QUESTION

A raster-scan mask writer has many electron beamlets with a total current of 1 µA when all of them are on. It writes 20 nm pixels, and the resist needs 100 µC/cm². How long does the exposure of a given area take, and how fast must pattern data reach the blankers? And why should neither answer depend on how complicated the pattern is?

ANSWER

Let I be the total current with all beamlets on, D the full dose, p the pixel pitch and b the number of bits per pixel. For an area A written in a time T with a data rate R, the results are

    T/A = D/I
    R = b I/(D p²)

The first follows from charge balance, the second from counting the pixels written per unit time. The pattern drops out because every pixel gets the same time slot and the same number of bits, whatever its content.

Premises and conventions

Currents and charges are magnitudes, and dose means incident charge per unit area. Electrons scattered back from the substrate are not counted in it.

(a) There are N beamlets. Each carries the constant current i = I/N at the mask while it is on, and no current reaches the mask from it while it is off.

(b) The surface is divided into square cells of side p, the pixels, which tile it without overlap. Each pixel is addressed once, by one beamlet, during one time slot of length τ. In every slot all N beamlets have a pixel assigned to them, so the area A is written in a whole number of slots, K = A/(N p²).

(c) Each pixel has a b-bit word, which encodes an integer level g from 0 to G = 2^b − 1. The beamlet is on for the time gτ/G and off for the rest of the slot.

(d) D is the dose averaged over one pixel when all pixels of an unbounded grid have the top level g = G.

(e) The slots follow one another without gaps. The words are sent uncompressed, with b bits for each pixel, including pixels with g = 0. R counts these pattern bits and no others.

Step 1: the charge that a full pixel needs

A beamlet does not have to be a sharp square of side p. Let f(r) be the distribution of its landing electrons around the pixel centre, the same for all beamlets, with f ≥ 0 and an integral over the plane equal to 1. A full pixel receives the charge iτ from its beamlet. With all pixels full, the dose at the point r is a sum over all pixel centres c:

    d(r) = iτ Σ_c f(r − c)

By premise (d), D is the average of d over one cell C:

    D = (1/p²) ∫_C d(r) d²r
      = (iτ/p²) Σ_c ∫_C f(r − c) d²r

Sum and integral may be exchanged because f is nonnegative. In each term, substitute s = r − c. The term becomes the integral of f(s) over the cell C shifted by −c. As c runs through the grid, the shifted cells cover the plane once, without gaps or overlap. The sum is therefore the integral of f over the whole plane, which is 1. This leaves

    iτ = D p²        (1)

The charge that blur carries out of a pixel is replaced by the charge that its neighbours send in. The width of the beamlet therefore does not enter the relation between charge and average dose.

Step 2: the length of a slot

Insert i = I/N into (1) and solve for τ:

    τ = N D p²/I        (2)

At fixed total current, more beamlets mean less current in each, so each must stay longer on its pixel.

Step 3: the exposure time

The area takes K slots of length τ. With K from premise (b) and τ from (2),

    T = K τ
      = [A/(N p²)] × [N D p²/I]
      = A D/I        (3)

Both N and p² cancel. Dividing by A gives the exposure time per area, D/I.

The units agree: (C/cm²)/(C/s) = s/cm². Charge balance gives the same result for an all-on exposure, in which the current I flows for the time T and supplies the charge D A.

Step 4: the data rate

During one slot N pixels are written, and each uses one word of b bits. The N b bits of the next slot must arrive within the time τ, so that the next slot can start without a gap. The required rate is

    R = N b/τ

With τ from (2), N cancels again:

    R = b I/(D p²)        (4)

The factor I/(D p²) is the pixel rate: the total current divided by the charge of one full pixel. The whole area needs B = b A/p² bits, and the product of (3) and (4) gives the same number:

    R T = [b I/(D p²)] × [A D/I] = b A/p² = B

Step 5: why the pattern drops out

The quantities N, K, τ and b were fixed without reference to any level g. Changing the levels therefore changes neither T nor R. A region with many small features and a region with one large feature contain the same number of pixels if their areas are equal, and so they need the same number of slots and bits.

What does depend on the pattern is the charge that lands. A pixel of level g receives i gτ/G, which by (1) equals (g/G) D p². Let ρ be the average of g/G over all A/p² pixels, a number between 0 and 1. The sum over the pixels gives

    Q = ρ D A        (5)

The average current that reaches the mask is then

    Q/T = ρ D A/(A D/I) = ρ I

So a pattern with a smaller ρ needs less charge, but it also receives less current on average, by the same factor. For ρ > 0, charge divided by average current is

    ρ D A/(ρ I) = D A/I

in agreement with (3). Dividing the reduced charge ρ D A by the all-on current I would give too short a time for ρ < 1, because it would ignore the intervals in which beamlets are off. An empty pattern, with ρ = 0, still takes the time D A/I, since premise (b) sends the beamlets over every pixel.

As an example, take a pattern in which all levels from 0 to G occur equally often. The average level is G/2, so ρ = 1/2. This pattern takes half the charge of a fully exposed area, in the same time and with the same number of bits.

Step 6: what changes if a premise changes

Several passes. Suppose that each pixel is addressed m times, each time with the full-level dose D/m and a new b-bit word. By (2), with D/m in place of D, a slot lasts τ/m. There are now m K slots, so the time is

    T = m K (τ/m) = A D/I

as before. Each slot still uses N b bits but is shorter by the factor m, so

    R = N b/(τ/m) = m b I/(D p²)

This is why (4) requires pixels that are each written once. Repeated exposure with separate data leaves the exposure time unchanged and multiplies the data rate by m.

Dead time. Return to a single pass, and let each slot be followed by an interval δ in which no beamlet exposes the mask. The cycle lasts τ + δ, and therefore

    T/A = (τ + δ)/(N p²) = D/I + δ/(N p²)

If the data may arrive during the whole cycle, the required rate is

    R = N b/(τ + δ) = b I/(D p² + I δ/N)

For δ = 0 these expressions return to (3) and (4). For δ > 0 the time is longer and the rate is lower, but neither contains the levels g. The independence of the pattern survives as long as δ itself does not depend on the pattern.

Scaling. Without dead time, halving p at fixed I, D and b leaves T/A unchanged and makes R four times as large. Doubling I at fixed D, p and b halves T/A and doubles R. A higher current shortens the exposure if the data path keeps pace with it.

Numbers for the writer in the question

The given values are I = 1 µA, D = 100 µC/cm² and p = 20 nm. To complete the model, I assume b = 4 bits per pixel, N = 250000 beamlets and a square written area with sides of 10 cm. The assumed b sets the levels from 0 to 15. The write is a single pass without dead time.

Exposure time per area, from (3):

    D/I = 100 s/cm²

Charge of a full pixel, from (1):

    D p² = 0.400 fC

Pixel rate:

    I/(D p²) = 2.50 × 10⁹ pixels per second

Data rate, from (4):

    R = b I/(D p²) = 10 Gbit/s

where 1 Gbit is 10⁹ bits.

The required data rate climbs steeply as the pixels shrink, and a higher current shifts the whole line upwards. The plot shows (4) against the pixel pitch for three total currents, with D = 100 µC/cm² and b = 4 bits per pixel held fixed. Along each line the exposure time per area stays the same, because D/I does not contain p.

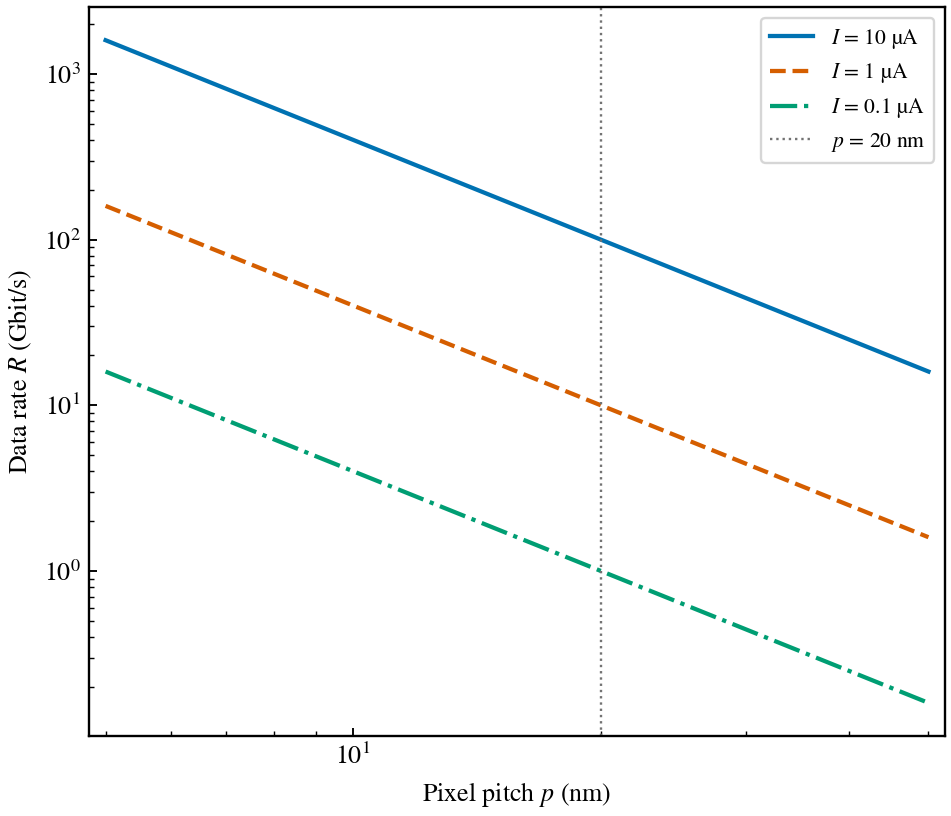

For the whole assumed square, T = 10000 s, or 2.78 hours, and B = 1.00 × 10¹⁴ pattern bits are sent. Each beamlet carries 4 pA and stays on its pixel for a slot of τ = 100 µs. The write consists of K = 1.00 × 10⁸ slots.

If every pixel is full, the square receives 10 mC. If all levels occur equally often, it receives 5 mC. The write time and the data rate are the same in both cases.